## Potential of an electrode of the second kind

An electrode of the second kind is a metal in contact with a sparingly soluble salt of that metal and with a solution containing the anion of the salt. Here the metal is silver, the salt is silver iodide and the solution is dilute potassium iodide. Its half-reaction is

$$\mathrm{AgI(s)} + \mathrm{e^-} \rightleftharpoons \mathrm{Ag(s)} + \mathrm{I^-(aq)} .$$

The derivation first expresses the potential through the iodide activity. It then finds how that activity depends on the amount of KI added when the salt itself also supplies iodide.

### Premises and conventions

1. Temperature $T$ is uniform, and the pressure is the standard pressure. Ag and AgI are pure solids, so their activities are 1. Both solids remain present.
2. No current flows. Silver, silver iodide and solution are in mutual equilibrium, and no other redox couple acts on the electrode.
3. The potential $E$ is the electric potential of the terminal on the silver side minus that of the terminal on the side of a standard hydrogen electrode. The two terminals are made of the same metal. The potential difference between the two solutions is zero.
4. Added KI is fully dissociated. Dissolved silver is present as $\mathrm{Ag^+}$, and dissolved iodine as $\mathrm{I^-}$. The ions of water take no part in reactions with them and balance each other in charge.
5. Concentrations are divided by $c^\circ = 1$ mol/L. Thus $u=c/c^\circ$ denotes the added KI, $x=[\mathrm{I^-}]/c^\circ$ the iodide and $y=[\mathrm{Ag^+}]/c^\circ$ the silver ions, where $c$ is the concentration of added KI. The solution is ideal, so that $a_{\mathrm{I^-}}=x$ and $a_{\mathrm{Ag^+}}=y$. This ideality is first used when the iodide concentration is calculated.

The electrochemical potential of a species of charge number $z_i$ in a phase of electric potential $\phi$ is

$$\tilde\mu_i=\mu_i+z_iF\phi ,\qquad \mu_i=\mu_i^\circ+RT\ln a_i .$$

### Step 1: the silver/silver-ion equilibrium

Let $\phi_s$ be the potential of the iodide solution and $\phi_h$ that of the solution at the hydrogen electrode. Equilibrium of $\mathrm{Ag^+}+\mathrm{e^-}\rightleftharpoons\mathrm{Ag}$ requires equal sums of electrochemical potentials on the two sides:

$$\mu^\circ_{\mathrm{Ag^+}}+RT\ln a_{\mathrm{Ag^+}}+F\phi_s+\tilde\mu_e^{R}=\mu^\circ_{\mathrm{Ag}} .$$

The superscript $R$ marks the silver side. Electrons are in equilibrium across each metallic contact, so $\tilde\mu_e^{R}$ is also their electrochemical potential in the terminal on that side.

At the standard hydrogen electrode, $\mathrm{H^+}$ has unit activity and hydrogen gas is in its standard state. Equilibrium of $\mathrm{H^+}+\mathrm{e^-}\rightleftharpoons\tfrac12\mathrm{H_2}$ gives

$$\mu^\circ_{\mathrm{H^+}}+F\phi_h+\tilde\mu_e^{L}=\tfrac12\mu^\circ_{\mathrm{H_2}} ,$$

where $L$ marks the hydrogen side.

The terminals have the same composition, so the chemical parts of their electron potentials are equal. The electrical parts differ by $-FE$, because the electron has charge number $-1$. Hence

$$E=-\frac{\tilde\mu_e^{R}-\tilde\mu_e^{L}}{F} .$$

Solving the two equilibrium conditions for the electron potentials and inserting them yields

$$E=\frac{\mu^\circ_{\mathrm{Ag^+}}+\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{Ag}}-\mu^\circ_{\mathrm{H^+}}}{F}+\frac{RT}{F}\ln a_{\mathrm{Ag^+}}+(\phi_s-\phi_h) .$$

The last bracket vanishes by premise 3. The first term contains standard quantities and defines $E^\circ(\mathrm{Ag^+/Ag})$. Therefore

$$E=E^\circ(\mathrm{Ag^+/Ag})+\frac{RT}{F}\ln a_{\mathrm{Ag^+}} . \tag{1}$$

### Step 2: the solubility equilibrium

The solid salt is in equilibrium with its ions through $\mathrm{AgI(s)}\rightleftharpoons\mathrm{Ag^+}+\mathrm{I^-}$. Both ions are in the same solution, so their electrical terms $+F\phi_s$ and $-F\phi_s$ cancel:

$$\mu^\circ_{\mathrm{AgI}}=\mu^\circ_{\mathrm{Ag^+}}+\mu^\circ_{\mathrm{I^-}}+RT\ln(a_{\mathrm{Ag^+}}a_{\mathrm{I^-}}) .$$

This fixes the activity product:

$$a_{\mathrm{Ag^+}}a_{\mathrm{I^-}}=K_{sp},\qquad K_{sp}=\exp\!\left[-\frac{\mu^\circ_{\mathrm{Ag^+}}+\mu^\circ_{\mathrm{I^-}}-\mu^\circ_{\mathrm{AgI}}}{RT}\right]. \tag{2}$$

The solubility product $K_{sp}$ is dimensionless because activities are dimensionless.

### Step 3: the potential in terms of iodide

Equation (2) gives $a_{\mathrm{Ag^+}}=K_{sp}/a_{\mathrm{I^-}}$. Inserting this into equation (1) leads to

$$E=E^\circ(\mathrm{Ag^+/Ag})+\frac{RT}{F}\ln K_{sp}-\frac{RT}{F}\ln a_{\mathrm{I^-}} . \tag{3}$$

The first two terms form the standard potential of the half-reaction with iodide:

$$E^\circ_{\mathrm{AgI}}=E^\circ(\mathrm{Ag^+/Ag})+\frac{RT}{F}\ln K_{sp} .$$

The same result follows from the iodide half-reaction directly. Its equilibrium condition is

$$\mu^\circ_{\mathrm{AgI}}+\tilde\mu_e^R=\mu^\circ_{\mathrm{Ag}}+\mu^\circ_{\mathrm{I^-}}+RT\ln a_{\mathrm{I^-}}-F\phi_s .$$

Combining it with the hydrogen equilibrium, and again setting $\phi_s=\phi_h$, gives

$$E=\frac{\mu^\circ_{\mathrm{AgI}}+\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{Ag}}-\mu^\circ_{\mathrm{I^-}}-\mu^\circ_{\mathrm{H^+}}}{F}-\frac{RT}{F}\ln a_{\mathrm{I^-}} .$$

Substituting the definition of $K_{sp}$ into equation (3) reproduces this expression. The electrode thus has one equilibrium potential, which may be written through either ion.

### Step 4: iodide supplied by the salt

The solution is electrically neutral. The potassium concentration equals that of the added KI, and the ions of water balance each other. The remaining charges obey

$$u+y=x .$$

With ideal activities, equation (2) reads $xy=K_{sp}$. Eliminating $y$ gives

$$x(x-u)=K_{sp},\qquad x^2-ux-K_{sp}=0 .$$

The product of the two roots is $-K_{sp}<0$, so one root is positive and the other negative. A concentration cannot be negative, and hence

$$x=\frac u2+\sqrt{\frac{u^2}{4}+K_{sp}} . \tag{4}$$

To obtain the potential in compact form, put $s=u/(2\sqrt{K_{sp}})$. Equation (4) becomes

$$x=\sqrt{K_{sp}}\left(s+\sqrt{1+s^2}\right).$$

Since $\ln(s+\sqrt{1+s^2})=\operatorname{arsinh}s$, equation (3) gives

$$E=E_p-\frac{RT}{F}\operatorname{arsinh}\frac{u}{2\sqrt{K_{sp}}},\qquad E_p=E^\circ(\mathrm{Ag^+/Ag})+\frac{RT}{2F}\ln K_{sp} . \tag{5}$$

The factor $\tfrac12$ in $E_p$ arises because $\ln K_{sp}-\ln\sqrt{K_{sp}}=\tfrac12\ln K_{sp}$.

### Step 5: error of the nominal Nernst equation

If the iodide from the salt is ignored, $x$ is replaced by $u$. The resulting nominal potential is

$$E_N=E^\circ_{\mathrm{AgI}}-\frac{RT}{F}\ln u .$$

Define the deviation as $\delta=E-E_N$, and let $q=K_{sp}/u^2$. Equation (4) then gives

$$\delta=-\frac{RT}{F}\ln w,\qquad w=\frac xu=\frac{1+\sqrt{1+4q}}{2} . \tag{6}$$

For $u>0$ we have $w>1$, so the deviation is negative: the additional iodide lowers the potential below its nominal value.

The behaviour at small $q$ follows from the quadratic equation $w^2-w=q$. Differentiation gives $(2w-1)\,dw/dq=1$, and therefore

$$\frac{d\ln w}{dq}=\frac{1}{w(2w-1)}=\frac{1}{2w^2-w}=\frac{1}{w+2q} .$$

The last step uses $w^2=w+q$. Dividing this relation by $w$ gives $w=1+q/w$, which implies $1\le w\le1+q$. Consequently,

$$1-3q\le\frac{1}{1+3q}\le\frac{d\ln w}{dq}\le1 .$$

The first inequality holds because $(1-3q)(1+3q)=1-9q^2\le1$. At $q=0$ we have $\ln w=0$. Integration from 0 to $q$ gives

$$q-\frac32q^2\le\ln w\le q . \tag{7}$$

Thus for $K_{sp}\ll u^2$ the leading deviation is

$$\delta\simeq-\frac{RT}{F}\frac{K_{sp}}{u^2} . \tag{8}$$

Equation (7) also limits the error of this estimate. The magnitude in equation (8) is at least the true magnitude, and the excess is at most the fraction $3q/2$ of the estimate.

### Step 6: the plateau at low concentration

As $u\to0$, equation (4) gives $x\to\sqrt{K_{sp}}$, and charge balance gives $y\to\sqrt{K_{sp}}$. The salt then supplies equal amounts of both ions, and $E$ tends to the finite value $E_p$. The nominal potential $E_N$ instead grows without bound.

The approach to the plateau follows from equation (5). The derivative of $\operatorname{arsinh}s$ is $1/\sqrt{1+s^2}$, which lies between 0 and 1 for $s>0$. Hence $0<\operatorname{arsinh}s<s$, and

$$0<E_p-E<\frac{RT}{F}\frac{u}{2\sqrt{K_{sp}}}\qquad(u>0). \tag{9}$$

The response to a relative change of the KI concentration is obtained by differentiating equation (5):

$$\frac{dE}{d\ln u}=-\frac{RT}{F}\frac{u}{\sqrt{u^2+4K_{sp}}} . \tag{10}$$

For $u\gg2\sqrt{K_{sp}}$ the slope tends to the Nernst slope $-RT/F$. For $u\ll2\sqrt{K_{sp}}$ it tends to zero.

The nominal line meets the plateau where $E_N=E_p$, which gives $u=\sqrt{K_{sp}}$. This concentration marks the crossover between the two limiting laws. At the crossover, equation (10) gives $1/\sqrt5$ of the Nernst slope, and the potential lies below both limiting laws by

$$\frac{RT}{F}\operatorname{arsinh}\frac12=\frac{RT}{F}\ln\frac{1+\sqrt5}{2} .$$

Below the crossover the distance from the plateau is smaller than this value, because $\operatorname{arsinh}s$ increases with $s$.

### Step 7: concentration for a chosen tolerance

Suppose the magnitude of the deviation may not exceed $\delta_0>0$. At the limit, equation (6) requires $w_0=\exp(F\delta_0/RT)$. Since $q=w^2-w$, the corresponding concentration is

$$u_0=\sqrt{\frac{K_{sp}}{w_0(w_0-1)}} . \tag{11}$$

The quantity $w$ rises with $q$ and therefore falls with $u$. The tolerance is met for every $u\ge u_0$.

### Extension to a common activity coefficient

Let both ions have the same activity coefficient $\gamma$, so that $a_{\mathrm{I^-}}=\gamma x$ and $a_{\mathrm{Ag^+}}=\gamma y$. The solubility condition becomes $xy=K_{sp}/\gamma^2$, while charge balance remains $x=u+y$. Solving for $x$ and multiplying by $\gamma$ gives

$$a_{\mathrm{I^-}}=\frac{\gamma u}{2}+\sqrt{\frac{(\gamma u)^2}{4}+K_{sp}} .$$

This is equation (4) with $u$ replaced by $\gamma u$. The same replacement in equation (5) gives the potential for a given $\gamma$. The plateau potential $E_p$ is unchanged.

### Numerical illustration: Ag/AgI in dilute KI

Consider a model Ag/AgI electrode at 298.15 K. Its solubility product is assumed to be $K_{sp}=$ 10⁻¹⁶, and its standard potential $E^\circ(\mathrm{Ag^+/Ag})$ is assumed to be 0.80 V. The solution is ideal. The results below belong to this model.

The thermal voltage is $RT/F=$ 25.69 mV. The standard potential of the iodide half-reaction is

$E^\circ_{\mathrm{AgI}}=$ -0.1465 V,

and the plateau potential is

$E_p=$ 0.3267 V.

The crossover concentration $c^\circ\sqrt{K_{sp}}$ is 1.00 × 10⁻⁸ mol/L. Equations (4), (3) and (6) give the following values.

| Added KI (mol/L) | Iodide (mol/L) | $E$ (V) | $E_N$ (V) | $\delta$ (mV) |
|---|---|---|---|---|
| 10⁻⁵ | 1.000 × 10⁻⁵ | 0.1492 | 0.1492 | −2.57 × 10⁻⁵ |
| 10⁻⁷ | 1.010 × 10⁻⁷ | 0.2673 | 0.2676 | −0.253 |
| 10⁻⁸ | 1.618 × 10⁻⁸ | 0.3144 | 0.3267 | −12.4 |
| 10⁻⁹ | 1.051 × 10⁻⁸ | 0.3254 | 0.3859 | −60.4 |

In the second row $q=$ 0.010. The leading estimate (8) gives a deviation of −0.2569 mV, and equation (6) gives −0.2532 mV. The lower bound in equation (7) corresponds to a magnitude of 0.2531 mV, so the calculated magnitude lies between the two bounds.

The third row is the crossover. There $E_N$ equals $E_p$, and the potential lies below this common value by 12.4 mV. In the fourth row the potential is 1.28 mV below the plateau. If the nominal equation were used to infer the added KI from $E$ in that row, it would return the total iodide concentration, 1.05 × 10⁻⁸ mol/L, in place of 10⁻⁹ mol/L.

For a tolerance of 1 mV, equation (11) gives a lowest concentration of 4.92 × 10⁻⁸ mol/L. At or above this concentration, the nominal Nernst equation reproduces the model potential within the chosen tolerance.

The full potential $E$ is compared with its two limiting laws, the nominal potential $E_N$ and the plateau $E_p$, as the added KI varies at fixed $T=$ 298.15 K, $K_{sp}=$ 10⁻¹⁶ and $E^\circ(\mathrm{Ag^+/Ag})=$ 0.80 V. The full curve follows the nominal line at high concentration and levels off towards the plateau at low concentration. It stays below both, and the two limiting laws intersect at the crossover concentration.

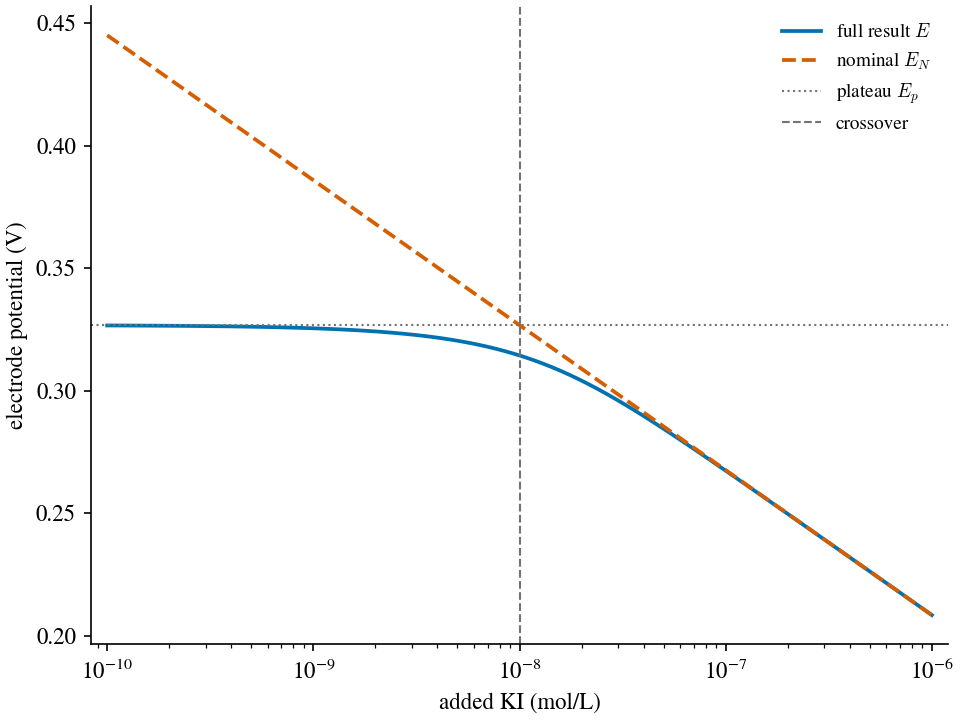

